Reversal of rectification in a tunnelling Schottky contact: what a bias-independent prefactor hides

The result and the assumption

In the Crowell–Rideout description of a Schottky contact, the current is often condensed to

J ≈ J₀ exp(qV/nkT) [1 − exp(−qV/kT)].

With J₀ and n independent of bias, the contact conducts better in reverse than in forward direction as soon as n > 2. This page examines the assumption that J₀ is constant. Dropping it adds qV/Eb₀ to the logarithm of the reverse-to-forward current ratio, where Eb₀ is the band bending at zero bias. The size is worked out for a model Ni/4H-SiC contact, from drift-layer doping up to 10¹⁹ cm⁻³.

Conventions and premises

The semiconductor is n-type. V > 0 is forward bias, with the metal positive, and J > 0 is forward current. Write k for Boltzmann's constant, ζ = E_C − E_F in the neutral bulk, φ for the barrier height seen from the metal, and Eb = φ − ζ − qV for the band bending. Three pure numbers carry the algebra:

b = Eb/kT, v = qV/kT, κ = E₀₀/kT.

The value of b at zero bias is b₀, so b = b₀ − v. Forward bias is restricted to v < b₀.

The premises are:
• uniform, fully ionised doping N and the depletion approximation;
• parabolic bands with the same mass m along the contact normal in all valleys;
• conserved transverse momentum;
• WKB transmission below the barrier top and transmission 1 above it;
• no image-force lowering;
• Boltzmann statistics.

Step 1: the transmission

Measure energy from the bulk band edge. The barrier is Eb(1 − x/W)², with W = √(2εEb/q²N). For an electron whose normal energy is αEb, the substitution u = 1 − x/W turns the WKB exponent into

(2W/ħ)√(2mEb) ∫ √(u² − α) du, from u = √α to u = 1.

The integral equals y(α)/2, with

y(α) = √(1 − α) − α ln[(1 + √(1 − α))/√α].

Inserting W gives the transmission

τ(α) = exp[−(Eb/E₀₀) y(α)], E₀₀ = (qħ/2)√(N/mε).

Step 2: the current

With Boltzmann statistics, the supply of electrons at normal energy E from the semiconductor is proportional to exp[−(E + ζ)/kT]. The metal's Fermi level lies qV below that of the bulk, so its supply carries the extra factor exp(−v). Integrating over all energies gives

J = A*T² exp(−ζ/kT) F(b) [1 − exp(−v)],

F(b) = b ∫₀¹ exp[−(b/κ) y(α) − bα] dα + exp(−b).

The last term is the flow over the top. Bias acts in two places: in the bracket and, through b = b₀ − v, in F.

Now compare equal voltages of opposite sign. The brackets have the ratio [exp(v) − 1]/[1 − exp(−v)] = exp(v), so

R ≡ |J(−V)|/J(V) = exp(v) F(b₀ + v)/F(b₀ − v).

R > 1 means reversed rectification. No approximation has been made to F so far.

Step 3: where the assumption enters

The integrand of F is exp[−bΦ(α)], with Φ = y/κ + α. It is convenient to set α = 1/cosh²θ. Then

y = tanh θ − θ/cosh²θ, dy/dα = −θ.

The condition dΦ/dα = 0 therefore gives θ = κ, so most of the tunnelling takes place around α_m = 1/cosh²κ. At this point

Φ(α_m) = (tanh κ)/κ = 1/n, with n = κ coth κ.

The second derivative is d²Φ/dα² = cosh²κ/(2κ tanh κ). Laplace's method, for large b at fixed κ, then yields

F(b) ≈ K √b exp(−b/n), K = √(4πκ tanh κ)/cosh κ.

The over-the-top term exp(−b) drops out in this limit because n > 1.

The assumption enters here. Replacing √b by its zero-bias value √b₀ leaves F proportional to exp(v/n), which is the condensed form with

J₀ = A*T² exp(−ζ/kT) K √b₀ exp(−b₀/n).

The ratio is then

ln R₀ = v(1 − 2/n).

For v ≫ 1 this compares a reverse slope 1 − 1/n with a forward slope 1/n, both per unit of qV/kT. Reversal requires n > 2. Since dn/dκ = (sinh 2κ − 2κ)/(2 sinh²κ) is positive, this is the same as κ > κ*, where κ* coth κ* = 2 and κ* = 1.92.

What the factor √b means

In Gaussian approximation, the energies that carry the current have the standard deviation

σ_E = kT √(2bκ tanh κ)/cosh κ,

and K√b = √(2π) σ_E/kT. The prefactor thus measures the width of the energy window. Reverse bias raises b and widens the window; forward bias narrows it. A constant J₀ freezes this width at its zero-bias value.

Step 4: the first correction

Keep √b in both directions:

ln R = v(1 − 2/n) + ½ ln[(b₀ + v)/(b₀ − v)].

For v ≪ b₀ the new term is v/b₀ to first order, so

ln R ≈ v(1 − 2/n) + qV/Eb₀.

The added term is positive and favours the reverse current. At given Eb₀ it contains neither the temperature nor the tunnelling mass.

The criterion for reversal at small bias moves accordingly:

n > 2/(1 + kT/Eb₀).

To translate this into κ, use dn/dκ = κ* − 2/κ* at n = 2. The threshold falls by

Δκ ≈ (2/b₀)/(κ* − 2/κ*).

The same correction affects an ideality factor read from a slope. After dividing J by [1 − exp(−v)], the slope of ln J against v at zero bias is 1/n − 1/(2b₀). The value read off is therefore

n_read = n/[1 − n/(2b₀)],

which is larger than κ coth κ.

Size in the model Ni/4H-SiC contact

Take T = 300 K and V = 0.1 V. The model parameters are all assumed: barrier height φ = 1.6 eV, mass m = 0.3 electron masses, relative permittivity 10, and effective density of states 1.7 × 10¹⁹ cm⁻³. Boltzmann statistics gives ζ = kT ln(N_C/N).

The column "first order" is qV/Eb₀. The column "full" is ln R − ln R₀, with R from the complete integral F, including the flow over the top.

N (cm⁻³) | κ | n | ln R₀ | first order | full
10¹⁶ | 0.0415 | 1.00 | −3.86 | 0.0710 | 0.0288
10¹⁸ | 0.415 | 1.06 | −3.45 | 0.0655 | 0.0675
10¹⁹ | 1.31 | 1.52 | −1.23 | 0.0630 | 0.0648

For the two higher dopings, the first-order term agrees with the full result to within a tenth. In both cases α_m lies more than one standard deviation of the energy window from either end of the integration range.

In the drift-layer row the full correction is smaller than the first-order term. There, the distance from α_m to the barrier top is less than the calculated width of the window. The top cuts the window off, so the condition behind the √b law is not met. For this row, use the complete F.

Step 4 gives the first-order term qV/Eb₀, which is plotted here against doping together with the full correction ln R − ln R₀, at T = 300 K and V = 0.1 V and with the barrier height, mass, permittivity and N_C of the model contact. The two curves lie close together at high doping. Towards the drift-layer doping the full correction drops well below the first-order term, which itself changes little over the whole range.

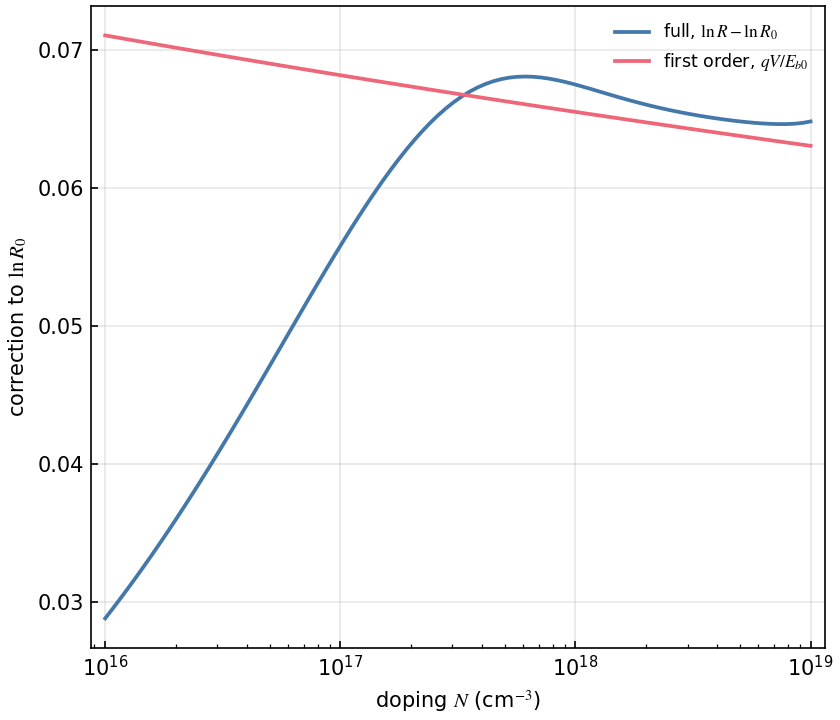

At 10¹⁹ cm⁻³ the condensed form makes the forward current 3.43 times the reverse current. With the first correction the factor is 3.22. The correction weakens the rectification without reversing it. The complete ln R is negative in all three rows, so none of these model contacts reverses at this bias and temperature.

The distance to reversal can also be read from κ. With the b₀ of the most highly doped contact, the corrected threshold is κ = 1.88, compared with 1.92 before. The contact itself has κ = 1.31, below both. Its ideality factor at zero bias changes from n = 1.52 to n_read = 1.54.

Does Boltzmann statistics spoil the comparison?

This premise needs a check at the highest doping, because reverse bias lifts the metal's Fermi level relative to the bulk band edge. Let z = exp[−(E + ζ)/kT]. At bias −V, Fermi–Dirac statistics replaces the net supply z[exp(v) − 1] by

ln{[1 + z exp(v)]/[1 + z]}.

By the mean value theorem, this logarithm is no smaller than z[exp(v) − 1]/[1 + z exp(v)] and no larger than z[exp(v) − 1]. At fixed ζ, the reverse current is therefore lowered by at most the fraction

P = ⟨z exp(v)/[1 + z exp(v)]⟩,

where the average uses the integrand of F(b₀ + v) as its weight. For the model contact at 10¹⁹ cm⁻³, P is at most 0.00599.

Fermi–Dirac statistics lowers the forward current too, which can only raise R. Hence ln R falls by at most −ln(1 − P) = 0.00601. This is smaller than the prefactor correction of 0.0630, so the sign of the combined change remains positive in this contact.

Using the result

1. Calculate κ from N, m, ε and T, then n = κ coth κ.
2. Calculate Eb₀ = φ − ζ and check that α_m lies further than the window width from both ends of the range 0 to 1. In α, that width is σ_E/Eb₀.
3. If it does, add qV/Eb₀ to ln R₀. If it does not, evaluate F(b₀ + v)/F(b₀ − v) directly.
4. Decide on reversal from the sign of the corrected ln R. Near n = 2 the two parts of ln R₀ cancel, and the prefactor then decides the sign within the stated premises.